# Temperature of maximum string current

A vertical string has a single-crystal epitaxial base and a polysilicon upper part. Warming the string raises the resistance inside the crystals and lowers the resistance of the grain boundaries, as long as the barrier energy exceeds $kT/2$. The string current at fixed voltage is largest where the two changes cancel:

$$
s R_e + m R_g = \left(\frac{E}{kT}-\frac12\right) R_b .
$$

Here $R_e$ is the resistance of the epitaxial base, proportional to $T^s$. $R_g$ is the summed resistance of the grain interiors, proportional to $T^m$. $R_b$ is the summed resistance of the grain boundaries, proportional to $T^{1/2}e^{E/kT}$. All three are taken at the temperature $T$ of the maximum. For a string without a base, $R_e=0$ and the condition becomes $mR_g=(E/kT-\tfrac12)R_b$.

## Symbols and premises

$T$ is the absolute temperature, $k$ the Boltzmann constant and $q>0$ the elementary charge. Currents and voltages are counted as magnitudes. The barrier height $E$ is an energy, and its ratio to the thermal energy is written

$$
x=\frac{E}{kT}.
$$

The derivation rests on these premises.

1. **Series path.** The current passes through the base and then through $N$ grains, one after another. The base has length $L_e$, the polysilicon part has length $L_p=Nd$, and each grain has length $d$. Both parts have the conducting cross-section $A$. The contacts at the two ends add no resistance.
2. **Boundaries.** Each boundary is a plane across the whole section, with a barrier of height $E$ that does not depend on $T$. There are $N-1$ boundaries between grains and one between the base and the first grain, so the string has $N$ boundaries.
3. **Fixed electron density.** The gate biases are set at each temperature so that the electron density in the base and in the grain interiors keeps the same value $n$.
4. **Mobility.** The mobility is $\mu_e\propto T^{-s}$ in the base and $\mu_g\propto T^{-m}$ in the grain interiors, with $s>0$ and $m>0$.
5. **Thermionic crossing.** Electrons reach a boundary from each side with a Maxwell distribution of velocities at temperature $T$. The band is isotropic with effective mass $M$. An electron crosses if its kinetic energy along the string exceeds the barrier, and it is turned back otherwise.
6. **Small drops.** The string voltage $V$ is fixed, and the voltage $v$ across one boundary is small enough that terms beyond first order in $qv/kT$ can be dropped.

## Step 1: resistance inside the crystals

In a crystal of length $L$ and mobility $\mu$, a voltage $V_L$ produces the field $V_L/L$ and the drift current $qn\mu A V_L/L$. The resistance is the voltage divided by the current. For the base and for all grain interiors together this gives

$$
R_e=\frac{L_e}{qn\mu_e A},\qquad R_g=\frac{L_p}{qn\mu_g A}.
$$

By premise 3 the density does not change with temperature, so the mobilities carry the whole temperature dependence. Premise 4 then gives $R_e\propto T^s$ and $R_g\propto T^m$.

## Step 2: electron flux over one barrier

Let $v_z$ be the velocity component along the string. Integrating the Maxwell distribution over the two transverse components leaves the density per unit of $v_z$:

$$
f(v_z)=n\sqrt{\frac{M}{2\pi kT}}\;e^{-Mv_z^2/2kT}.
$$

An electron crosses a barrier of height $E$ if $v_z>v_E$, where $Mv_E^2/2=E$. The number crossing per unit area and time is

$$
\Phi(E)=\int_{v_E}^{\infty}v_z f(v_z)\,dv_z .
$$

Substitute $\varepsilon=Mv_z^2/2$, so that $v_z\,dv_z=d\varepsilon/M$. The lower limit becomes $E$, and

$$
\Phi(E)=\frac{n}{M}\sqrt{\frac{M}{2\pi kT}}\int_E^\infty e^{-\varepsilon/kT}d\varepsilon
=n\sqrt{\frac{kT}{2\pi M}}\;e^{-E/kT}.
$$

The integral contributes a factor $kT$, and together with the normalisation $T^{-1/2}$ this leaves the prefactor $T^{1/2}$. This power belongs to a fixed density $n$, which is premise 3.

## Step 3: resistance of the boundaries

Without a voltage the fluxes from the two sides are equal and the net current is zero. A voltage $v$ across the boundary lowers the barrier seen from one side by $\alpha qv$ and raises the barrier seen from the other side by $(1-\alpha)qv$. The number $\alpha$, between 0 and 1, says how the drop is shared between the two sides of the barrier top.

With $u=qv/kT$, the net current density is

$$
J=q\left[\Phi(E-\alpha qv)-\Phi(E+(1-\alpha)qv)\right]
=qn\sqrt{\frac{kT}{2\pi M}}\,e^{-x}\left[e^{\alpha u}-e^{-(1-\alpha)u}\right].
$$

Expanding the two exponentials gives

$$
e^{\alpha u}-e^{-(1-\alpha)u}=u+\left(\alpha-\tfrac12\right)u^2+\dots
$$

The first-order term does not contain $\alpha$, so the small-signal resistance does not depend on how the drop is shared. Keeping this term, as premise 6 allows, and inserting $u=qv/kT$ gives

$$
J=\frac{q^2n}{\sqrt{2\pi MkT}}\;e^{-x}\,v .
$$

One boundary therefore has the resistance $v/(JA)$. The same current crosses all $N$ boundaries, and their resistances add:

$$
R_b=N\,\frac{\sqrt{2\pi MkT}}{q^2nA}\;e^{E/kT}.
$$

This is the law $R_b\propto T^{1/2}e^{E/kT}$. The conductance of a boundary contains the flux prefactor $T^{1/2}$ and the factor $1/T$ from $u=qv/kT$. Their product is $T^{-1/2}$, and its inverse is the $T^{1/2}$ in the resistance.

## Step 4: the stationary condition

The parts are in series, so

$$
I=\frac{V}{R},\qquad R=R_e+R_g+R_b .
$$

At fixed $V$ the current is stationary where $R$ is stationary. It is convenient to differentiate with respect to $\ln T$, using $d/d\ln T=T\,d/dT$. Since $T>0$, the zeros are the same as those of $dR/dT$.

For the two power laws,

$$
T\frac{dR_e}{dT}=sR_e,\qquad T\frac{dR_g}{dT}=mR_g .
$$

For the boundaries, take the logarithm first: $\ln R_b=\text{const}+\tfrac12\ln T+E/kT$. Its derivative with respect to $\ln T$ is $\tfrac12-E/kT$, so

$$
T\frac{dR_b}{dT}=-\left(x-\tfrac12\right)R_b .
$$

Call the sum of the three contributions $D$:

$$
D(T)=T\frac{dR}{dT}=sR_e+mR_g-\left(x-\tfrac12\right)R_b .
$$

Setting $D=0$ gives the condition stated at the top. Its left side is positive, so a solution requires $x>\tfrac12$. The temperature $T_0$ of the stationary point therefore obeys $kT_0<2E$.

The condition does not say that crystal and boundary resistances are equal. Each resistance is weighted by its own logarithmic slope in temperature.

## Step 5: the stationary point is a single maximum

Differentiate $D$ once more with respect to $\ln T$. The power-law terms give $s^2R_e+m^2R_g$. In the boundary term both factors vary. Since $T\,dx/dT=-x$, the product rule gives

$$
-T\frac{d}{dT}\left[\left(x-\tfrac12\right)R_b\right]=xR_b+\left(x-\tfrac12\right)^2R_b .
$$

Call the full second derivative $C$:

$$
C=T\frac{dD}{dT}=s^2R_e+m^2R_g+\left[\left(x-\tfrac12\right)^2+x\right]R_b .
$$

Every term is positive at every temperature, so $D$ rises steadily with $T$ and can vanish at most once.

It does vanish once. As $T\to0$, $R_e$ and $R_g$ tend to zero while $(x-\tfrac12)R_b$ grows without bound, so $D\to-\infty$. As $T\to\infty$, $x\to0$ and all three terms of $D$ become positive and grow without bound. $D$ is continuous, so it passes through zero in between.

Below $T_0$ the resistance falls with temperature, and above $T_0$ it rises. The resistance thus has its lowest value at $T_0$, and the current has its highest value there.

## Step 6: an equation for the temperature itself

The condition contains $T_0$ in the resistances as well as in $x$. Insert the expressions from steps 1 and 3 and multiply by $qnA$:

$$
\frac{sL_e}{\mu_e(T_0)}+\frac{mL_p}{\mu_g(T_0)}
=\left(\frac{E}{kT_0}-\frac12\right)\frac{N\sqrt{2\pi MkT_0}}{q}\;e^{E/kT_0}.
$$

The density $n$, the cross-section $A$ and the voltage $V$ have dropped out. Within the premises they set the size of the current and leave the temperature of its maximum unchanged. For $n$ this requires that $E$, $M$ and the two mobilities, including their exponents, stay the same when another fixed density is chosen.

The equation is solved numerically. Step 5 guarantees one root, which can be enclosed between a temperature with $D<0$ and one with $D>0$.

## Step 7: how the maximum moves

### Length of the epitaxial base

Split $D$ into the part from the base and the part from the polysilicon:

$$
D=sR_e+P,\qquad P=mR_g-\left(x-\tfrac12\right)R_b .
$$

Both terms of $P$ are proportional to the number of grains $N$. The temperature $T_p$ at which $P=0$ is therefore independent of $N$. It is the temperature at which the polysilicon part, taken with its $N$ boundaries, has its lowest resistance.

At $T_p$ the whole string has $D=sR_e>0$. Since $D$ rises with temperature, its zero lies lower:

$$
T_0<T_p .
$$

Now lengthen the base and remove grains so that the total length stays the same. At the old $T_0$, $P=-sR_e$ is negative. Fewer grains bring $P$ closer to zero, and the longer base increases $sR_e$. Both changes make $D$ positive at the old $T_0$, so the new maximum lies at a lower temperature. A longer base moves the current maximum down in temperature.

### Barrier height and grain length

If a parameter $\lambda$ changes slightly, the maximum moves so that $D$ stays zero. With $\partial D/\partial\ln T=C$, this means

$$
\frac{d\ln T_0}{d\lambda}=-\frac{1}{C}\,\frac{\partial D}{\partial\lambda},
$$

where the partial derivative is taken at fixed temperature.

For the barrier height take $\lambda=\ln E$. At fixed $T$, $x$ is proportional to $E$, and $E$ enters $D$ through $(x-\tfrac12)e^x$. The derivative of this function with respect to $x$ is $(x+\tfrac12)e^x$. Hence $\partial D/\partial\ln E=-x(x+\tfrac12)R_b$ and

$$
\frac{d\ln T_0}{d\ln E}=\frac{x\left(x+\tfrac12\right)R_b}{C}>0 .
$$

For the grain length take $\lambda=\ln d$ at fixed $L_p$, treating $N=L_p/d$ as continuous. Then $R_b\propto1/d$, while $R_e$ and $R_g$ keep their values, and

$$
\frac{d\ln T_0}{d\ln d}=-\frac{\left(x-\tfrac12\right)R_b}{C}<0 .
$$

Higher barriers move the maximum up in temperature, and longer grains move it down.

### Flatness of the maximum

At $T_0$ the first derivative of $R$ vanishes. To second order in $\ln(T/T_0)$,

$$
R(T)\approx R(T_0)+\frac{C}{2}\left(\ln\frac{T}{T_0}\right)^2 .
$$

Taking the inverse to the same order gives

$$
I(T)\approx I(T_0)\left[1-\frac{K}{2}\left(\ln\frac{T}{T_0}\right)^2\right],\qquad K=\frac{C}{R},
$$

with $C$ and $R$ taken at $T_0$. The dimensionless number $K$ measures how sharply the current falls on either side.

## Numerical illustration

The example is a model string with an epitaxial base of 1000 nm and a polysilicon part of 4000 nm. The grain length is 100 nm, which gives 40 grains and as many boundaries. The conducting cross-section is 2000 nm², and the string voltage is 0.2 V.

The remaining parameters are assumed:

- electron density $n$ = 10¹⁷ cm⁻³
- effective mass $M$ = 0.3 electron masses
- barrier height $E$ = 70 meV
- mobility at 300 K: 400 cm²/(V s) in the base and 200 cm²/(V s) in the grains
- exponents $s$ = 2 and $m$ = 1.5

All results below are those of this model.

**Temperature of the maximum.** Solving the equation of step 6 gives

$T_0$ = 346 K, with $x=E/kT_0$ = 2.35.

**Check of the condition.** At this temperature the resistances are $R_e$ = 1.04 MΩ, $R_g$ = 7.73 MΩ and $R_b$ = 7.39 MΩ. The left side $sR_e+mR_g$ is 13.7 MΩ. The right side $(x-\tfrac12)R_b$ is 13.7 MΩ. The two sides agree.

**Current on both sides.** The formulas of steps 1 and 3 give the following values at a lower temperature, at $T_0$ and at a higher temperature.

| $T$ (K) | $R_e$ (MΩ) | $R_g$ (MΩ) | $R_b$ (MΩ) | $I$ (nA) |
|---|---|---|---|---|
| 250 | 0.542 | 4.75 | 15.5 | 9.64 |
| 346 | 1.04 | 7.73 | 7.39 | 12.4 |
| 450 | 1.76 | 11.5 | 4.89 | 11.0 |

The current in the middle row is the largest. In the first row the boundaries carry more resistance than the crystals, and in the last row the crystals carry more than the boundaries.

Resistance is plotted against temperature for the whole string, for its crystals and for its boundaries, with the base length of 1000 nm, the grain length of 100 nm, the barrier height of 70 meV and all other parameters of the example held fixed. The total is lowest at $T_0$ = 346 K, where the falling boundary resistance and the rising crystal resistance change at equal and opposite rates. The curves of crystals and boundaries cross at a lower temperature, so the current maximum is not the point where the two resistances are equal.

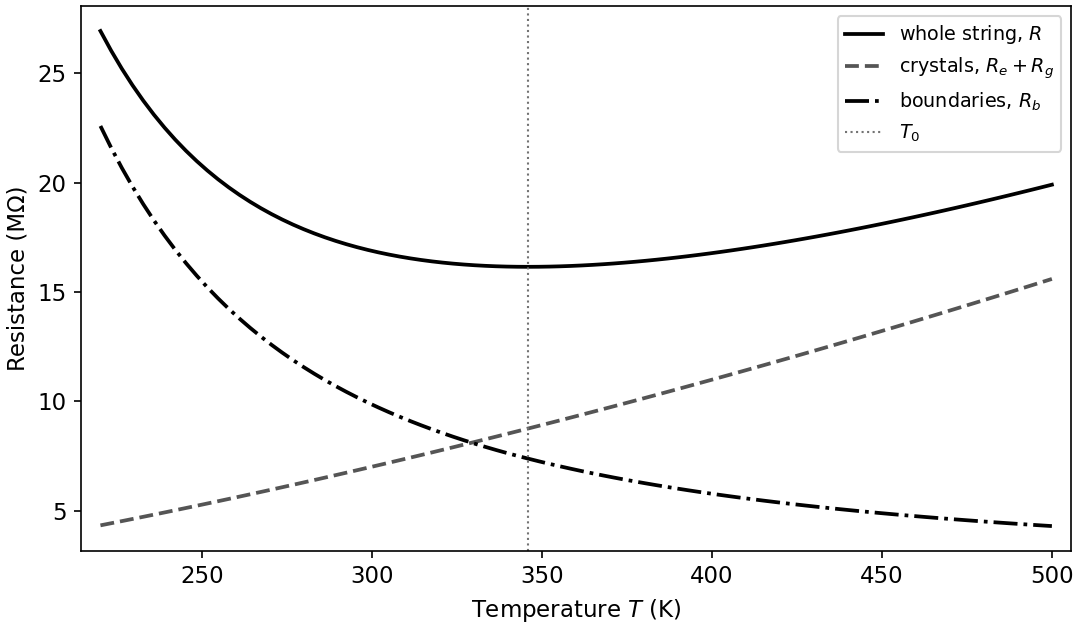

**Flatness.** The curvature number is $K$ = 3.97. To second order, a temperature 10 K above $T_0$ lowers the current by 0.16 percent.

**Effect of the base.** The polysilicon part by itself has its lowest resistance at $T_p$ = 358 K, which lies above $T_0$ as step 7 requires. If the base is lengthened to 2000 nm at the same total length, the maximum moves down to 330 K.

**Effect of barrier and grains.** The logarithmic slopes are $d\ln T_0/d\ln E$ = 0.771 and $d\ln T_0/d\ln d$ = −0.213. To first order, a barrier higher by one percent raises $T_0$ by 0.771 percent, and grains longer by one percent lower it by 0.213 percent.

**Check of the premises.** Among the three rows of the table, $u=qv/kT$ is largest at 250 K, where it equals 0.173. For a drop shared equally between the two sides, $\alpha=\tfrac12$, the bracket of step 3 is $2\sinh(u/2)$. It exceeds its first-order value $u$ by 0.12 percent.

The Maxwell distribution requires $n$ to be small against the effective density of states. For one isotropic band minimum with two spin states this density is $N_c=2(MkT/2\pi\hbar^2)^{3/2}$, which rises with temperature. The ratio $n/N_c$ is therefore largest in the coldest row, where it equals 0.0319.